Student: I want the current density at which a perpendicular Co dot on Pt loses its up state. If the torque comes from spin current, shouldn't the answer contain the damping constant α?

Lecturer: Let the equations decide. Premises first. The dot is one rigid macrospin with unit vector m, magnetisation Ms and thickness t_F, at zero temperature. The current density J in the Pt runs along x, the film normal is z, and a field H_x is applied along x. The circular dot has the energy density

E = −½ μ₀Ms H_K m_z² − μ₀Ms H_x m_x,

where H_K > 0 stands for H_K,eff, the anisotropy field with the shape term included. All fields are in A/m. We raise J slowly from zero.

Student: And the field that acts on m?

Lecturer: It is −(1/μ₀Ms) ∂E/∂m, which gives H = (H_x, 0, H_K m_z). With γ > 0 the equation of motion without current is

dm/dt = −γμ₀ m × H + α m × dm/dt, α > 0.

Student: Now the current. Where does ħ/2e come from?

Lecturer: From angular momentum balance. Each carrier has charge of size e and spin ħ/2. Let θ be the effective ratio of absorbed to supplied flow, so that the dot can take up angular momentum θħJ/2e per area and time. The dot's moment per area is Ms t_F m, and γ converts angular momentum to moment. If the delivered moment points along s, the part perpendicular to m is absorbed:

Ms t_F dm/dt = γ (θħJ/2e) m × (s × m).

Dividing by Ms t_F gives γμ₀H_D m × (s × m), with

H_D = ħθJ / (2e μ₀Ms t_F). (1)

This damping-like torque is the sole current-induced torque in the model.

Student: The sign of s matters.

Lecturer: It is a convention here: θJ > 0 delivers moment along −y. With s = −y the torque is −γμ₀ m × (H_D y × m), so it acts like an extra field. The total is

h = H + H_D y × m = (H_x + H_D m_z, 0, H_K m_z − H_D m_x),

and dm/dt = −γμ₀ m × h + α m × dm/dt.

At rest dm/dt = 0, so m × h = 0. The damping term has dropped out of the condition for equilibrium.

Student: You will now put m in the xz plane. Why may you?

Lecturer: m × h = 0 means h = λm for some number λ. The y component reads λm_y = 0, so there are two cases. Either m_y = 0, or λ = 0 and h vanishes. In the second case, for H_D ≠ 0, the x and z components give

m_z = −H_x/H_D, m_x = −H_K H_x/H_D². (2)

Keep that for later. In the first case write m = (sin ψ, 0, cos ψ). The y component of m × h is m_z h_x − m_x h_z, and setting it to zero gives

H_D + H_x cos ψ − H_K sin ψ cos ψ = 0,

or H_D = F(ψ), with F(ψ) = cos ψ (H_K sin ψ − H_x). (3)

Student: So for the up state I maximise F over −90° < ψ < 90°?

Lecturer: Yes, for H_D > 0. Set r = H_x/H_K with −1 < r < 1; allowing both signs will pay off. The derivative is

F′(ψ) = H_K cos 2ψ + H_x sin ψ = H_K (1 − 2q² + rq), q = sin ψ.

It vanishes at q = [r ± √(r² + 8)]/4. At the lower root q − r = −[3r + √(r² + 8)]/4, which is negative for |r| < 1, so F is negative there. At the ends of the interval F = 0. The maximum is therefore at the upper root,

q* = [r + √(r² + 8)]/4,

and its value is F_max = H_K G(r), with

G(r) = √(1 − q*²) (q* − r). (4)

Student: That has no 1/√2 in it.

Lecturer: Expand for small r. At r = 0 we have q* = 1/√2, so ψ* = 45° and G(0) = ½. For the slope, differentiate F/H_K at its maximum. The shift of ψ* contributes nothing, because F′(ψ*) = 0. What remains is the explicit dependence on r:

dG/dr = −cos ψ*, which is −1/√2 at r = 0.

For the next term, q* = 1/√2 + r/4 + … gives dψ*/dr = (1/4)/cos ψ* = √2/4 at r = 0. Then d²G/dr² = sin ψ* dψ*/dr = 1/4. Hence

G(r) = 1/2 − r/√2 + r²/8 + … (5)

To first order in H_x/H_K, the up state ceases to exist at H_D = H_K/2 − H_x/√2. Solving (1) for J, with θ > 0,

J_c = (2e/ħ) (μ₀Ms t_F/θ) (H_K,eff/2 − H_x/√2). (6)

Student: I object. You showed where the equilibrium disappears. It might become unstable earlier, and there α could enter.

Lecturer: Then we must linearise. Let m₀ be the rest direction and e = y × m₀ = (cos ψ, 0, −sin ψ). The vectors m₀, e, y are right-handed: m₀ × e = y, e × y = m₀, y × m₀ = e. Put m = m₀ + u e + v y with small u and v.

The change of m_z is −u sin ψ, so the change of h is

δh = −H_K u sin ψ z − H_D u m₀,

since y × e = −m₀ and y × y = 0. With z = cos ψ m₀ − sin ψ e we get m₀ × δh = H_K u sin²ψ y. The other piece is (u e + v y) × λm₀ = λ(v e − u y). Together,

δ(m × h) = B v e − A u y,

B = λ = m₀·h = H_K cos²ψ + H_x sin ψ,
A = λ − H_K sin²ψ = H_K cos 2ψ + H_x sin ψ.

Student: A is F′(ψ) again.

Lecturer: That is the key. The equation of motion becomes

du/dt + α dv/dt = −γμ₀ B v,
dv/dt − α du/dt = γμ₀ A u.

Solving for the rates,

du/dt = −γμ₀ (αA u + B v)/(1 + α²),
dv/dt = γμ₀ (A u − αB v)/(1 + α²).

In units of γμ₀ and (γμ₀)², this matrix has trace −α(A + B)/(1 + α²) and determinant AB/(1 + α²). Small deviations decay if the trace is negative and the determinant positive. Since B = A + H_K sin²ψ, A > 0 implies B > 0, and A > 0 is sufficient for stability.

At J = 0 the up state has sin ψ = r, where A = H_K(1 − r²) > 0. The factor 1 − 2q² + rq stays positive from q = r up to q*. So F rises along this whole branch, m follows it as J grows, and the branch is stable until A = 0 at ψ*. Existence and stability end together. The constant α sets how fast deviations decay, but it doesn't enter J_c.

Student: Fine, the up state is gone. Why should m end up down?

Lecturer: Take H_x > 0 and H_D > F_max, and list the states of rest. In-plane states with cos ψ > 0 are excluded by (3). In-plane states with cos ψ = 0 would need H_D = 0. Out-of-plane states, where they exist, obey (2), so m_z = −H_x/H_D < 0. Every state of rest therefore has m_z < 0.

Student: Is there an in-plane down state at all?

Lecturer: Equation (3) and the expressions for A and B are unchanged when ψ → ψ + 180° and H_x → −H_x. So the down state in field H_x behaves like the up state in field −H_x. It is stable up to H_D = H_K G(−r), which is H_K/2 + H_x/√2 to first order. Between the two thresholds the up state is lost and a stable in-plane down state remains.

Student: And for other signs of current and field?

Lecturer: Equation (3), A and B are also unchanged when ψ, H_D and H_x all change sign, and that leaves m_z = cos ψ as it was. Reversing H_x alone exchanges up and down. So what counts is the sign of the product: above the lower threshold, a macrospin at rest has

sign(m_z) = −sign(J H_x θ)

in our convention for θ. For general signs, (6) gives the magnitude of the lower threshold if H_x and θ are replaced by their magnitudes.

Student: With H_x = 0?

Lecturer: Then both states vanish at the same H_D = H_K/2, and (2) gives m = ±y with m_z = 0. The statics select neither up nor down.

Student: Suppose I switch the current off again. Is the bit written?

Lecturer: If m has settled in the stable in-plane down state, lower J slowly. The state follows its branch back to J = 0 with A > 0 all the way, and it ends at m_z = −√(1 − r²). If m rests out of the plane instead, the list of rest states fixes the sign of m_z during the pulse, but not the path after it. That path needs the full equation of motion.

Student: Give me numbers for a Pt/Co/AlOx dot.

Lecturer: Take a model dot of that layout, with assumed parameters Ms = 10⁶ A/m, t_F = 0.8 nm, μ₀H_K,eff = 0.4 T and θ = 0.1. The applied field is μ₀H_x = 0.04 T, so r = 0.10.

The bracket in (6), multiplied by μ₀, is 0.172 T. Equation (6) then gives

J_c = 4.17 × 10¹² A/m².

Student: And without the expansion in r?

Lecturer: Maximising F numerically puts the loss of the up state at ψ* = 47.1° and J = 4.187 × 10¹² A/m². The first-order value is lower by 0.30 %, in line with the positive r²/8 term in (5). The down state survives up to 5.55 × 10¹² A/m² to first order. In this model, a current density between the two thresholds removes the up state and leaves a stable down state.

The threshold current density J for the loss of each in-plane state is plotted against μ₀H_x, from the full G and to first order, with Ms = 10⁶ A/m, t_F = 0.8 nm, μ₀H_K,eff = 0.4 T and θ = 0.1 held fixed. The two thresholds start together at zero field and move apart as the field grows, which widens the window where only the down state is left in the plane. The first-order lines fall below the full curves at larger fields, and for the up state the relative error becomes large.

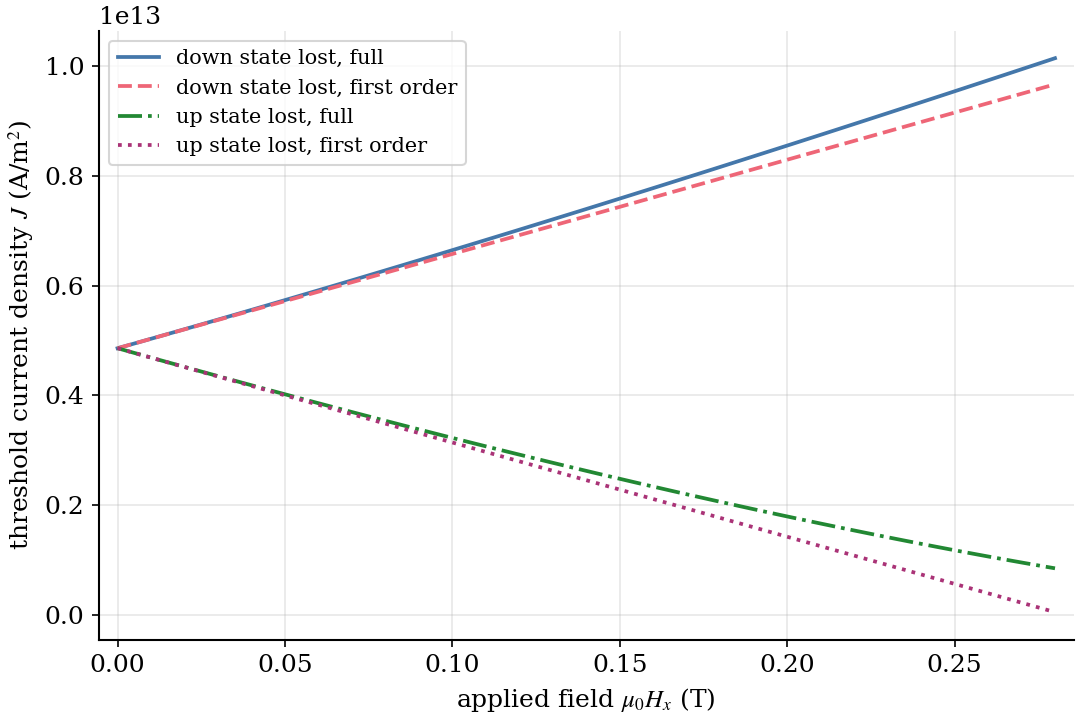

